Energy lost when a DRAM cell equalises with its bitline

A one-transistor DRAM cell is read by connecting its storage capacitor to a floating bitline. Charge flows until the two nodes stand at the same voltage, and heat is released in the access path. With cell capacitance Cs, bitline capacitance Cb, initial cell voltage Vc and precharge voltage Vpre, that heat is

E = (1/2) [Cs Cb/(Cs + Cb)] (Vc − Vpre)².

No resistance appears in this expression. The derivation below shows why, and which premises the result needs.

1. Premises and conventions

(a) Cs and Cb are positive constants, independent of voltage and time. The bitline is a single node with one voltage.

(b) The second terminal of Cs, the cell plate, is held at a constant voltage Vp. The second terminal of Cb is at ground. All voltages are measured from ground.

(c) From t = 0 on, charge enters or leaves the two nodes through the access path alone. The precharge circuit and the sense amplifier are off, leakage is set to zero, and the transistor gate exchanges no charge with the nodes.

(d) The access path stores no energy. Its current has the sign of the voltage across it and vanishes when that voltage vanishes. The current may otherwise depend on the voltages and on time in any way that keeps the integrals below finite.

(e) The path conducts until the voltage difference has decayed to zero. Section 5 turns this premise into a condition on the conductance.

The node voltages are uc(t) for the cell and ub(t) for the bitline, with uc(0) = Vc and ub(0) = Vpre. The current i is positive when it flows from the cell to the bitline. The voltage across the path is

v = uc − ub, with initial value v0 = Vc − Vpre.

A stored high level gives v0 > 0 and a stored low level gives v0 < 0 when Vpre lies between the two levels. The derivation covers both signs, with v0 ≠ 0.

The energy E is the heat released in the access path during equalisation. The energy spent by the word-line driver and the energy of the later write-back are separate quantities and are not part of E.

2. Charge conservation fixes the final voltage

The current i discharges the cell node and charges the bitline node. Since the capacitances and the voltages of their second terminals are constant,

Cs duc/dt = −i,
Cb dub/dt = +i.

Adding the two equations removes the current:

d/dt (Cs uc + Cb ub) = 0.

The sum in brackets therefore keeps its initial value. At the end both nodes have a common voltage Vf, so

(Cs + Cb) Vf = Cs Vc + Cb Vpre,
Vf = (Cs Vc + Cb Vpre)/(Cs + Cb).

Subtracting Vpre gives the bitline signal:

Vf − Vpre = [Cs/(Cs + Cb)] v0.

The cell ends at the same voltage as the bitline. Its distance from the precharge level has shrunk from v0 to Cs v0/(Cs + Cb), which is why the read is destructive. The final state contains no property of the transistor.

3. One equation for the voltage difference

Divide the first node equation by Cs, the second by Cb, and subtract:

dv/dt = duc/dt − dub/dt = −i (1/Cs + 1/Cb).

The bracket is the reciprocal of the series capacitance

C = Cs Cb/(Cs + Cb).

Hence

i = −C dv/dt.

As far as the voltage difference is concerned, the circuit is a single capacitor C discharging through the access path. This reduction uses no current–voltage law of the path.

Integrating i from the start to the end gives the transferred charge:

q = ∫ i dt = C v0.

4. The heat is an exact differential

The path receives the power p = v i. By premise (d), v and i have the same sign, so p ≥ 0, and because the path stores no energy, all of this power becomes heat. Insert the current from section 3:

p = v i = −C v dv/dt = −d/dt (C v²/2).

The last step is the chain rule with constant C. Integrating from 0 to t gives the heat released up to time t:

E(t) = (1/2) C [v0² − v(t)²].

Only the initial and the present value of v enter. Two access paths that bring v to the same value have released the same heat, even if one needed much more time than the other. When equalisation is complete, v = 0 and

E = (1/2) C v0² = (1/2) [Cs Cb/(Cs + Cb)] (Vc − Vpre)².

This is the stated result. The resistance has dropped out because it governs how fast v falls, while the heat released per step of v is −C v dv whatever the speed.

With q = C v0 the result can also be written

E = (1/2) q v0.

The charge q crosses a voltage that starts at v0 and ends at zero. Since the transferred charge is proportional to the fall in v, the average voltage per unit of transferred charge is v0/2.

5. When equalisation is complete

Define the conductance of the path along the actual course of the read as g(t) = i/v. Premise (d) makes g ≥ 0. Let g be integrable over every finite time interval. Section 3 then gives

dv/dt = −(g/C) v,

with the solution

v(t) = v0 exp[−A(t)/C], where A(t) = ∫ g(t′) dt′ from 0 to t.

Thus v tends to zero exactly when A(t) grows without bound. It is sufficient that g stays above some positive constant gmin, because then A(t) ≥ gmin t.

If the word line closes the path earlier, A stops at a finite value A1. The heat is then

E = (1/2) C v0² [1 − exp(−2 A1/C)].

In that case the resistance does matter, because it decides how far equalisation has come. The resistance-independent value belongs to the completed process.

The same relation connects heat and signal during the read. Let δ = v/v0 be the fraction of the voltage difference that remains. Integrating the bitline equation gives

ub − Vpre = (C/Cb)(v0 − v) = [Cs/(Cs + Cb)] v0 (1 − δ).

The bitline has therefore reached the fraction 1 − δ of its final signal, while the path has released the fraction 1 − δ² of its final heat.

6. Cross-check by an energy balance

The heat can also be found from the initial and final states. The plate supply has to be included, since charge flows through it when the cell voltage changes.

The field energy of the cell capacitor is (1/2) Cs (uc − Vp)². Between start and end it decreases by

(1/2) Cs [(Vc − Vp)² − (Vf − Vp)²]
= (1/2) Cs (Vc² − Vf²) − Cs Vp (Vc − Vf).

The charge on the plate terminal is −Cs (uc − Vp). It changes by +Cs (Vc − Vf), and the plate supply delivers this charge at the voltage Vp. The supply therefore does the work

Cs Vp (Vc − Vf).

This cancels the last term of the field-energy decrease. The bitline capacitor adds a decrease of (1/2) Cb (Vpre² − Vf²). The ground terminal is at zero voltage and contributes no work. The total energy made available is

E = (1/2) Cs Vc² + (1/2) Cb Vpre² − (1/2)(Cs + Cb) Vf².

To reduce it, insert Vf from section 2 and use the common denominator 2(Cs + Cb):

E = [(Cs + Cb)(Cs Vc² + Cb Vpre²) − (Cs Vc + Cb Vpre)²] / [2(Cs + Cb)].

In the numerator the terms Cs² Vc² and Cb² Vpre² cancel. What remains is

Cs Cb (Vc² + Vpre² − 2 Vc Vpre) = Cs Cb (Vc − Vpre)².

The balance gives the same E as the integral over the path. It also shows that the plate voltage Vp has no influence on the heat, although it does change the field energy stored in the cell.

7. First test: a linear resistor

Let the path be a constant resistance R, so that i = v/R. Then

v = v0 exp[−t/(RC)],

and the heat is

E = ∫ (v²/R) dt = (v0²/R) ∫ exp[−2t/(RC)] dt = (v0²/R)(RC/2) = (1/2) C v0²,

with both integrals taken from 0 to ∞.

The initial power v0²/R is inversely proportional to R, while the time constant RC is proportional to R. The product of the two is free of R. As R tends to zero through positive values, the heat keeps the value (1/2) C v0². It does not tend to zero.

8. Second test: a path that opens gradually

Let the conductance rise linearly from zero, g = k t with a constant k > 0, as a simple model of a rising word line. Then A(t) = k t²/2, and section 5 gives

v = v0 exp[−k t²/(2C)].

The heat is

E = ∫ g v² dt = k v0² ∫ t exp(−k t²/C) dt = k v0² · C/(2k) = (1/2) C v0².

The rate k cancels, just as R did before. Opening the path slowly does not save energy here: the voltage difference waits at nearly its initial value until enough conductance has accumulated to remove it.

9. Third test: a square-law access transistor

Now take an n-channel transistor with constant threshold voltage VT, gain factor β and constant word-line voltage VWL. Define W = VWL − VT, and let W exceed both Vc and Vpre. The transistor then works in its triode range throughout.

If the bitline is the lower node, it acts as the source. The triode law gives

i = β [(W − ub) v − v²/2] = β v [W − (uc + ub)/2].

If the cell is the lower node, source and drain change places. Writing the triode law for the reversed current and changing its sign leads to the same final expression, so it holds for both stored levels.

The sum Cs uc + Cb ub is constant, which fixes both node voltages in terms of v:

uc = Vf + [Cb/(Cs + Cb)] v,
ub = Vf − [Cs/(Cs + Cb)] v.

Their mean is Vf + κ v, with κ = (Cb − Cs)/[2(Cs + Cb)]. Writing a = W − Vf, the current becomes

i = β v (a − κ v).

This is a nonlinear resistance. Its conductance β(a − κ v) equals β times the distance between W and the mean node voltage. Both nodes stay between their initial voltages, so this distance is at least W minus the larger of Vc and Vpre, which is positive. By section 5 the equalisation is complete.

For the course in time, use the scaled quantities

x = v/v0, s = β a t/C, μ = κ v0/a.

The equation i = −C dv/dt becomes

dx/ds = −x (1 − μ x), with x(0) = 1.

Set y = 1/x. Then dy/ds = y − μ with y(0) = 1, so y = μ + (1 − μ) e^s and

x(s) = 1/[μ + (1 − μ) e^s].

Since a − κ v0 > 0, μ is below 1 and x tends to zero. The heat is

E = ∫ v i dt = C v0² ∫ x² (1 − μ x) ds, taken from s = 0 to ∞.

By the differential equation, x² (1 − μ x) ds = −x dx. The integral therefore equals ∫ x dx from 0 to 1, which is 1/2, and E = (1/2) C v0² once more. Neither β nor VT nor VWL survives.

The time needed to reach a remaining fraction δ does depend on them. Setting x = δ gives

t = [C/(β a)] ln[(1/δ − μ)/(1 − μ)].

For the linear resistor the corresponding time is t = RC ln(1/δ).

10. Numerical illustration: a 5 V array with Cb/Cs = 10

Consider a model array with a supply of 5 V and a capacitance ratio Cb/Cs of 10. The cell capacitance is assumed to be 40 fF. The stored high level is assumed to be the full supply voltage, the low level 0 V, and the precharge level half the supply.

Capacitances:
Cb = 400 fF
C = Cs Cb/(Cs + Cb) = 36.4 fF

Reading the high level:
v0 = Vc − Vpre = 2.50 V
Vf = 2.73 V
bitline signal Vf − Vpre = 227 mV
transferred charge q = C v0 = 90.9 fC

Heat in the access path:
E = (1/2) C v0² = 114 fJ

The energy balance of section 6 confirms this value. The sum (1/2) Cs uc² + (1/2) Cb ub² falls from 1750.0 fJ to 1636.4 fJ, and the difference is E. Reading the low level reverses the sign of v0 and leaves its magnitude unchanged, so it releases the same heat.

Now compare two access paths. The first is a resistor with an assumed R = 10 kΩ. The second is the square-law transistor of section 9 with assumed values β = 0.05 mA/V², VT = 1 V and VWL = 7.5 V. These give W = 6.50 V, which is above the high level, as section 9 requires.

For a remaining fraction δ = 0.1:
resistor: t = 0.837 ns
transistor: t = 0.500 ns

At its own time, each path has released 99 % of the final heat, which is 112 fJ. The transistor reaches this point sooner. After complete equalisation, integrating v i over time for the transistor gives 114 fJ, equal to the value of E found from the capacitances and voltages alone.

The integration of the power up to time t in section 4, E(t) = (1/2) C [v0² − v(t)²], is plotted here for both paths while the high level is read, with Cs = 40 fF, Cb/Cs = 10, v0 = 2.50 V, R = 10 kΩ, and β = 0.05 mA/V² and W = 6.50 V for the transistor. The transistor releases the heat sooner, but both curves level off at the same value (1/2) C v0².

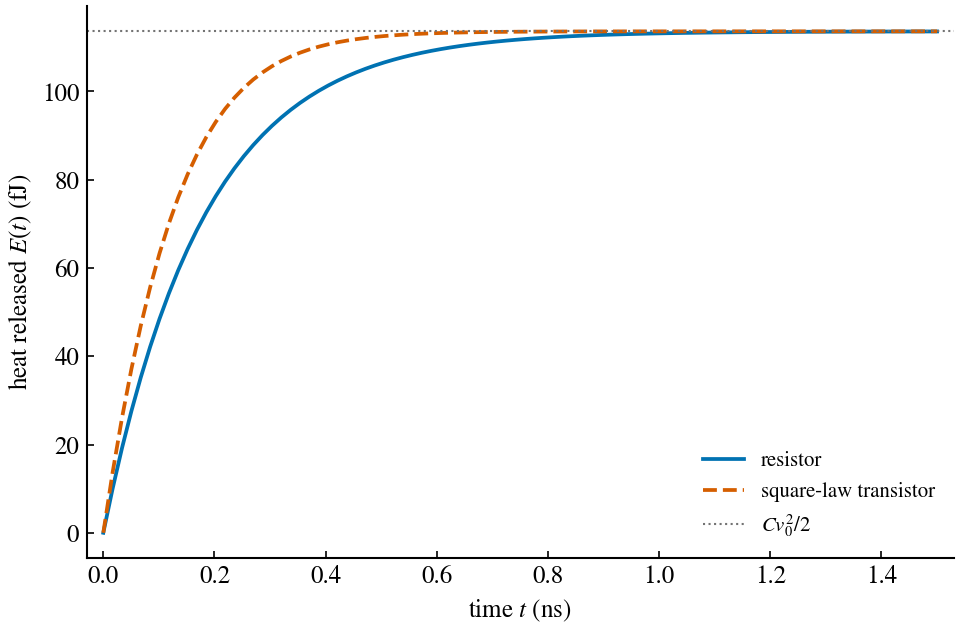

